\section*{Irreducible parts of the shielding tensor and the secular frequency}

\subsection*{Premises and conventions}

A nucleus of spin $1/2$ and gyromagnetic ratio $\gamma>0$ sits in a static, uniform field $\mathbf B=B\mathbf n$, where $\mathbf n$ is a unit vector. The field at the nucleus is $(\mathbf 1-\sigma)\mathbf B$. This defines the dimensionless shielding tensor $\sigma$, a real $3\times3$ matrix that is independent of $B$, fixed in the solid and not assumed symmetric. With the spin $\mathbf I$ in units of $\hbar$ and $\omega_0=\gamma B$, the Hamiltonian is
\begin{equation}
H=-\hbar\omega_0 I_Z+H_\sigma,\qquad H_\sigma=\gamma\hbar\sum_{ij}I_i\,\sigma_{ij}\,B_j .
\label{eq:H}
\end{equation}
The laboratory axes $X,Y,Z$ have $Z$ along $\mathbf n$. The resonance frequency $\omega$ is the level spacing divided by $\hbar$, and the secular frequency $\omega_{\rm sec}$ is its value through first order in $\sigma$.

\textbf{Predict 1.} A rotation preserves the trace of a matrix, and it preserves symmetry and antisymmetry. Into which groups do the nine components of $\sigma$ fall?

\textbf{Answer.} They fall into groups of one, three and five:
\begin{equation}
\sigma=\sigma_{\rm iso}\mathbf 1+A+S,\qquad
\sigma_{\rm iso}=\tfrac13\operatorname{tr}\sigma,\qquad
A=\tfrac12(\sigma-\sigma^{T}).
\label{eq:split}
\end{equation}
The scalar $\sigma_{\rm iso}$ has rank 0. The antisymmetric part is equivalent to an axial vector $\mathbf a$ through $A_{ij}=\sum_k\epsilon_{ijk}a_k$ and has rank 1. The rest, $S$, is symmetric and traceless and has rank 2.

Being real and symmetric, $S$ has orthogonal principal axes $x,y,z$. We take $S\neq0$, label the axes so that $|S_{zz}|\ge|S_{xx}|\ge|S_{yy}|$, and define the anisotropy $\zeta=S_{zz}$ and the asymmetry $\eta=(S_{yy}-S_{xx})/\zeta$. The zero trace gives
\begin{equation}
S_{xx}=-\tfrac12\zeta(1+\eta),\qquad S_{yy}=-\tfrac12\zeta(1-\eta),\qquad S_{zz}=\zeta ,
\label{eq:pas}
\end{equation}
and the ordering then gives $0\le\eta\le1$. The angles $\theta$ and $\phi$ are the polar angle and azimuth of the field in the principal axes:
\begin{equation}
(n_x,n_y,n_z)=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta).
\label{eq:n}
\end{equation}
A powder is a set of sites whose tensors differ by uniformly distributed rotations, so its average is
\begin{equation}
\langle f\rangle=\frac1{4\pi}\int_0^{2\pi}d\phi\int_0^\pi f\,\sin\theta\,d\theta .
\label{eq:avg}
\end{equation}
The second moment is taken about the mean: $M_2=\langle(\sigma_{ZZ}-\langle\sigma_{ZZ}\rangle)^2\rangle$.

\subsection*{Route 1: spherical tensors and perturbation theory}

\paragraph{Coupling the two vectors.}
A vector has the spherical components $v_0=v_Z$ and $v_{\pm1}=\mp(v_X\pm iv_Y)/\sqrt2$. With Clebsch--Gordan coefficients in the Condon--Shortley convention, spin and field couple to
\begin{equation}
T^{(k)}_q=\sum_{\mu\mu'}\langle1\mu\,1\mu'|kq\rangle\,I_\mu B_{\mu'},\qquad k=0,1,2 .
\label{eq:T}
\end{equation}
The components $\sigma^{(k)}_q$ are the same linear combinations, with each Cartesian product $I_iB_j$ replaced by $\sigma_{ij}$. Exchanging $\mu$ and $\mu'$ multiplies a coefficient by $(-1)^k$, so $k=1$ contains $A$, while $k=0$ and $k=2$ contain the symmetric part. Written out, the components needed below are
\begin{equation}
\begin{aligned}
\sigma^{(0)}_0&=-\sqrt3\,\sigma_{\rm iso}, &
\sigma^{(1)}_{\pm1}&=-(A_{XZ}\pm iA_{YZ}),\\
\sigma^{(2)}_0&=\sqrt{3/2}\,S_{ZZ}, &
\sigma^{(2)}_{\pm1}&=\mp(S_{XZ}\pm iS_{YZ}),\\
\sigma^{(2)}_{\pm2}&=\tfrac12(S_{XX}-S_{YY})\pm iS_{XY}.
\end{aligned}
\label{eq:comp}
\end{equation}
The change to spherical components and the coupling are both unitary. They preserve the scalar product of two tensors, and since $\sigma$ is real,
\begin{equation}
H_\sigma=\gamma\hbar\sum_{k=0}^{2}\sum_{q=-k}^{k}\sigma^{(k)*}_q\,T^{(k)}_q .
\label{eq:Hsph}
\end{equation}

\textbf{Predict 2.} The field has no component with $\mu'=\pm1$. Which of the nine operators $T^{(k)}_q$ vanish?

\textbf{Answer.} Equation~\eqref{eq:T} reduces to $T^{(k)}_q=\langle1q\,10|kq\rangle I_qB$. The two operators with $q=\pm2$ vanish because a vector has no such component. For $q=0$ the coefficients are $-1/\sqrt3$, $0$ and $\sqrt{2/3}$ for $k=0,1,2$, so $T^{(1)}_0$ vanishes too. For $q=\pm1$ they are $\pm1/\sqrt2$ for $k=1$ and $1/\sqrt2$ for $k=2$. With the ladder operators $I_\pm=I_X\pm iI_Y$, the six remaining operators are
\begin{equation}
\begin{aligned}
T^{(0)}_0&=-BI_Z/\sqrt3, & T^{(1)}_{\pm1}&=-\tfrac12BI_\pm,\\
T^{(2)}_0&=\sqrt{2/3}\,BI_Z, & T^{(2)}_{\pm1}&=\mp\tfrac12BI_\pm .
\end{aligned}
\label{eq:ops}
\end{equation}
The rank 1 term of Eq.~\eqref{eq:Hsph} is therefore
\begin{equation}
H_A=\tfrac12\hbar\omega_0\left[(A_{XZ}-iA_{YZ})I_++(A_{XZ}+iA_{YZ})I_-\right].
\label{eq:HA}
\end{equation}

\paragraph{First-order energies.}
The unperturbed states $|m\rangle$, with $m=\pm1/2$, have the distinct energies $-\hbar\omega_0m$. For $|\sigma_{ij}|\ll1$ we apply nondegenerate perturbation theory, in which the first-order shift is $\langle m|H_\sigma|m\rangle$.

\textbf{Predict 3.} Does $H_A$ shift the levels in first order?

\textbf{Answer.} It does not, because $I_\pm$ changes $m$ and has no diagonal elements. The rank 2 terms with $q=\pm1$ drop out for the same reason. The two terms with $q=0$ remain and give $E_m=-\hbar\omega_0m(1-\sigma_{ZZ})$, so
\begin{equation}
\omega_{\rm sec}=\omega_0(1-\sigma_{ZZ}),\qquad
\sigma_{ZZ}=\sigma_{\rm iso}+\sqrt{2/3}\,\sigma^{(2)}_0 .
\label{eq:sec}
\end{equation}

\paragraph{Rotating from the principal axes.}
Let $\rho_q$ be the rank 2 components in the axes $x,y,z$. Equations~\eqref{eq:pas} and \eqref{eq:comp} give
\begin{equation}
\rho_0=\sqrt{3/2}\,\zeta,\qquad\rho_{\pm1}=0,\qquad\rho_{\pm2}=-\tfrac12\zeta\eta .
\label{eq:rho}
\end{equation}
Under a change of axes these components mix through the Wigner matrix of rank 2. The elements that produce the new $q=0$ component are the conjugates of the harmonics $C_{2q}=\sqrt{4\pi/5}\,Y_{2q}$, evaluated in the direction of the new $Z$ axis:
\begin{equation}
\sigma^{(2)}_0=\sum_q\rho_q\,C_{2q}^*(\theta,\phi).
\label{eq:rot}
\end{equation}
Here $C_{20}=\tfrac12(3\cos^2\theta-1)$ and $C_{2,\pm2}=\sqrt{3/8}\,\sin^2\theta\,e^{\pm2i\phi}$.

\textbf{Predict 4.} With what sign and factor does $\zeta\eta\sin^2\theta\cos2\phi$ enter $\sigma_{ZZ}$?

\textbf{Answer.} The two exponentials add to $2\cos2\phi$, so the factor is $\sqrt{2/3}\,\sqrt{3/8}\,(-\tfrac12)\,2=-\tfrac12$. Adding the $q=0$ term gives
\begin{equation}
\boxed{\sigma_{ZZ}=\sigma_{\rm iso}+\frac\zeta2\left(3\cos^2\theta-1-\eta\sin^2\theta\cos2\phi\right).}
\label{eq:result}
\end{equation}

\paragraph{Averaging by orthogonality.}
The spherical harmonics are orthonormal, and $Y_{00}$ is a constant. Hence $\langle C_{2q}\rangle=0$ and $\langle C_{2q}^*C_{2q'}\rangle=\delta_{qq'}/5$. The first relation gives $\langle\sigma_{ZZ}\rangle=\sigma_{\rm iso}$.

\textbf{Predict 5.} Can $M_2$ contain a term linear in $\eta$?

\textbf{Answer.} Such a term would be a cross product of $\rho_0$ with $\rho_{\pm2}$, and orthogonality removes it. The squares remain:
\begin{equation}
\boxed{M_2=\frac23\cdot\frac15\sum_q|\rho_q|^2
=\frac2{15}\left(\frac32\zeta^2+\frac12\zeta^2\eta^2\right)
=\frac{\zeta^2}5\left(1+\frac{\eta^2}3\right).}
\label{eq:M2}
\end{equation}
By Eq.~\eqref{eq:sec}, the secular frequencies of the powder have the mean $\omega_0(1-\sigma_{\rm iso})$ and the variance $\omega_0^2M_2$.

\subsection*{Route 2: the local field and Cartesian averages}

\paragraph{Diagonalising first.}
This route starts again from Eqs.~\eqref{eq:H} to \eqref{eq:avg}. The Hamiltonian is that of a spin in the local field $B\mathbf b$:
\begin{equation}
H=-\hbar\omega_0\,\mathbf I\cdot\mathbf b,\qquad\mathbf b=\mathbf n-\sigma\mathbf n .
\label{eq:local}
\end{equation}
The spin component along any unit vector has the eigenvalues $\pm1/2$. Quantising along $\mathbf b$ thus gives $\omega=\omega_0|\mathbf b|$, with no expansion in $\sigma$.

\textbf{Predict 6.} A small vector is subtracted from the unit vector $\mathbf n$. Which part of it changes the length in first order, and does $A\mathbf n$ have such a part?

\textbf{Answer.} The part along $\mathbf n$ changes the length in first order. The vector $A\mathbf n=\mathbf n\times\mathbf a$ is perpendicular to $\mathbf n$ and has no such part. To prove the first statement, write $\sigma\mathbf n=s\mathbf n+\mathbf t$ with $\mathbf t\cdot\mathbf n=0$. Equation~\eqref{eq:split} gives
\begin{equation}
s=\sigma_{\rm iso}+\mathbf n\cdot S\mathbf n,\qquad
\mathbf t=\mathbf n\times\mathbf a+\left[S\mathbf n-(\mathbf n\cdot S\mathbf n)\,\mathbf n\right].
\label{eq:st}
\end{equation}
With $t=|\mathbf t|$, the theorem of Pythagoras gives $|\mathbf b|^2=(1-s)^2+t^2$. For $s<1$, factoring the difference of squares yields
\begin{equation}
\frac\omega{\omega_0}=1-s+r,\qquad
r=\frac{t^2}{\sqrt{(1-s)^2+t^2}+1-s},\qquad
0\le r\le\frac{t^2}{2(1-s)} .
\label{eq:rem}
\end{equation}
Both $s$ and $\mathbf t$ are linear in $\sigma$, so $r$ starts at second order. Therefore $\omega_{\rm sec}=\omega_0(1-s)$, where $s=\mathbf n\cdot\sigma\mathbf n=\sigma_{ZZ}$ does not contain $A$.

\paragraph{Evaluating the quadratic form.}
In the principal axes, Eqs.~\eqref{eq:pas} and \eqref{eq:n} give
\begin{equation}
\begin{aligned}
\mathbf n\cdot S\mathbf n
&=\zeta\cos^2\theta-\tfrac12\zeta\sin^2\theta\left[(1+\eta)\cos^2\phi+(1-\eta)\sin^2\phi\right]\\
&=\zeta\cos^2\theta-\tfrac12\zeta\sin^2\theta\,(1+\eta\cos2\phi).
\end{aligned}
\label{eq:form}
\end{equation}
Since $2\cos^2\theta-\sin^2\theta=3\cos^2\theta-1$, adding $\sigma_{\rm iso}$ reproduces Eq.~\eqref{eq:result}.

\paragraph{Averaging by invariance.}
The powder averages of products of components of $\mathbf n$ are tensors that rotations leave unchanged, and they are symmetric in all their indices. An isotropic tensor of even order is a combination of products of Kronecker deltas. Hence
\begin{equation}
\langle n_in_j\rangle=c_2\delta_{ij},\qquad
\langle n_in_jn_kn_l\rangle=c_4\left(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right).
\label{eq:iso}
\end{equation}

\textbf{Predict 7.} Find $c_2$ and $c_4$ without doing an integral.

\textbf{Answer.} Contract $i$ with $j$ and $k$ with $l$, and use $\mathbf n\cdot\mathbf n=1$. This gives $1=3c_2$ and $1=(9+3+3)c_4$, so $c_2=1/3$ and $c_4=1/15$.

It follows that $\langle\mathbf n\cdot S\mathbf n\rangle=\tfrac13\operatorname{tr}S=0$, and the mean of $s$ is $\sigma_{\rm iso}$. Contracting the second average with $S_{ij}S_{kl}$ gives
\begin{equation}
M_2=\frac{(\operatorname{tr}S)^2+2\operatorname{tr}(S^2)}{15}
=\frac2{15}\,\zeta^2\left[1+\frac{(1+\eta)^2+(1-\eta)^2}4\right]
=\frac{\zeta^2}5\left(1+\frac{\eta^2}3\right),
\label{eq:M2b}
\end{equation}
in agreement with Eq.~\eqref{eq:M2}.

\paragraph{Bounding the remainder.}
The square of the bracketed vector in Eq.~\eqref{eq:st} is $\sum_in_i^2S_{ii}^2-(\sum_in_i^2S_{ii})^2$ in the principal axes. This is the variance of the three principal values with the weights $n_i^2$. These values span an interval of length $\Delta=|S_{zz}-S_{xx}|=|\zeta|(3+\eta)/2$. A variance cannot exceed the mean square distance from the midpoint of the interval, which is at most $(\Delta/2)^2$. The triangle inequality then gives $t\le|\mathbf a|+\Delta/2$. Also $s\le\sigma_{\rm iso}+|\zeta|$, so for $\sigma_{\rm iso}+|\zeta|<1$ every orientation obeys
\begin{equation}
0\le r\le r_{\max}=\frac{(|\mathbf a|+\Delta/2)^2}{2\,(1-\sigma_{\rm iso}-|\zeta|)} .
\label{eq:bound}
\end{equation}

\subsection*{A model phosphorus site in a doped oxide}

Take a model of a $^{31}$P site in a phosphorus-doped silicon oxide, treated as a powder of identical, isolated spins $1/2$. All its parameters are assumed, and the results belong to the model. They are $\nu_0=\omega_0/2\pi=160$ MHz, $\sigma_{\rm iso}=300$ ppm, $\zeta=100$ ppm and $\eta=0.5$, where ppm means parts per million. In the principal axes of $S$ we assume $A_{xz}=-A_{zx}=30$ ppm, with the other elements of $A$ zero.

\textbf{Predict 8.} Along which principal axis must the field lie to give the lowest secular frequency?

\textbf{Answer.} It must lie along $z$, since $\zeta>0$ makes the shielding largest there. With the field along axis $i$, the secular frequency is offset from the powder mean by $-\nu_0S_{ii}$:

\begin{center}
\begin{tabular}{ccc}
Field along & $\sigma_{ZZ}$ (ppm) & Offset (kHz)\\
\hline
$x$ & $225$ & $12.0$\\
$y$ & $275$ & $4.0$\\
$z$ & $400$ & $-16.0$
\end{tabular}
\end{center}

Equation~\eqref{eq:M2} gives $\sqrt{M_2}=46.5$ ppm, or a root-mean-square width of $7.45$ kHz. Equation~\eqref{eq:bound} limits the error of the secular frequency to $\nu_0r_{\max}=1.10$ Hz, less than a thousandth of that width.

\textbf{Predict 9.} The field directions $\mathbf n_\pm=(\pm1,0,1)/\sqrt2$ have the same $\sigma_{ZZ}$. Do they have the same resonance frequency?

\textbf{Answer.} They do not. Equation~\eqref{eq:st} gives $t=|\tfrac12(S_{xx}-S_{zz})\pm A_{xz}|$, so the remainders $\nu_0r$ are $0.265$ Hz for $\mathbf n_+$ and $1.10$ Hz for $\mathbf n_-$. They would be equal for $A_{xz}=0$. The antisymmetric part, absent in first order, thus enters the frequency in second order.

The figure compares the remainder $\nu_0r$ of Eq.~\eqref{eq:rem} for $A_{xz}=30$ ppm with that for $A_{xz}=0$, as the field turns through $\mathbf n=(\sin\psi,0,\cos\psi)$ with the other parameters of the model fixed. Without the antisymmetric part the two maxima have the same height, $0.613$ Hz. With it, the maximum at $\mathbf n_+$ falls and the one at $\mathbf n_-$ rises to practically the bound of Eq.~\eqref{eq:bound}, $1.10$ Hz.

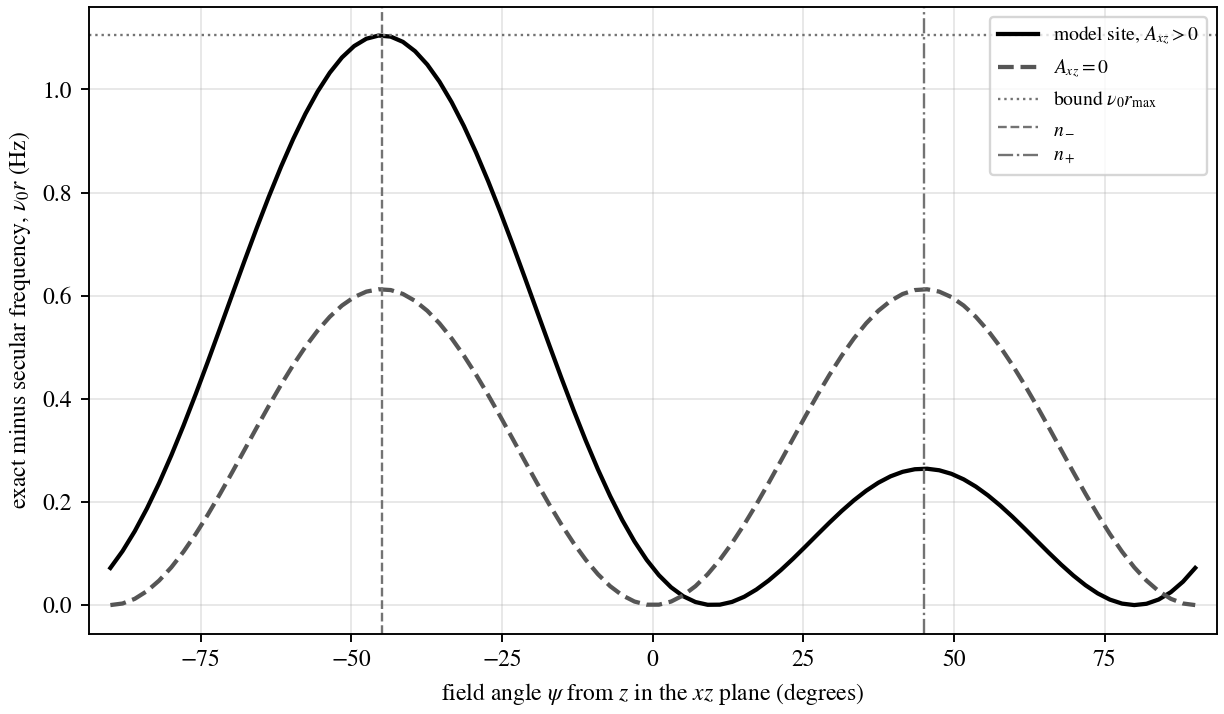

\subsection*{What each route assumes}

\textbf{Predict 10.} Which premises are shared, and at which step does each route use the smallness of $\sigma$?

\paragraph{Both routes.}
Both take Eq.~\eqref{eq:H} as the whole Hamiltonian: one spin $1/2$, a static field, a real tensor that is constant in time, and no coupling to other spins. Equation~\eqref{eq:result} uses the axis labels and the sign of $\eta$ fixed in Eq.~\eqref{eq:pas}. The second moment further assumes that all sites share $\sigma_{\rm iso}$, $\zeta$ and $\eta$ and that all orientations count equally. It is the moment of the first-order shielding and does not include $r$.

\paragraph{Route 1.}
This route assumes $|\sigma_{ij}|\ll1$ before it finds the energies, so that the elements of $H_\sigma$ are small compared with the spacing $\hbar\omega_0$. It keeps $Z$ as the axis of quantisation and retains the diagonal elements. The antisymmetric part drops out because $\langle10\,10|10\rangle=0$. The angular form rests on the rotation law of rank 2, with one phase convention for the tensor and the harmonics. The second moment rests on the orthogonality of the harmonics under the uniform average.

\paragraph{Route 2.}
This route uses the linearity of $H$ in the components of a single spin to diagonalise it for any size of $\sigma$. The condition $s<1$ enters in Eq.~\eqref{eq:rem}, and smallness enters afterwards, when $r$ is dropped. Equation~\eqref{eq:bound} bounds the error of that step for $\sigma_{\rm iso}+|\zeta|<1$. The antisymmetric part drops out because $\mathbf n\cdot(\mathbf n\times\mathbf a)=0$. The powder enters through the two averages in Eq.~\eqref{eq:iso}, so any distribution of orientations with those second and fourth moments has the same mean $\sigma_{\rm iso}$ and the same $M_2=\zeta^2(1+\eta^2/3)/5$.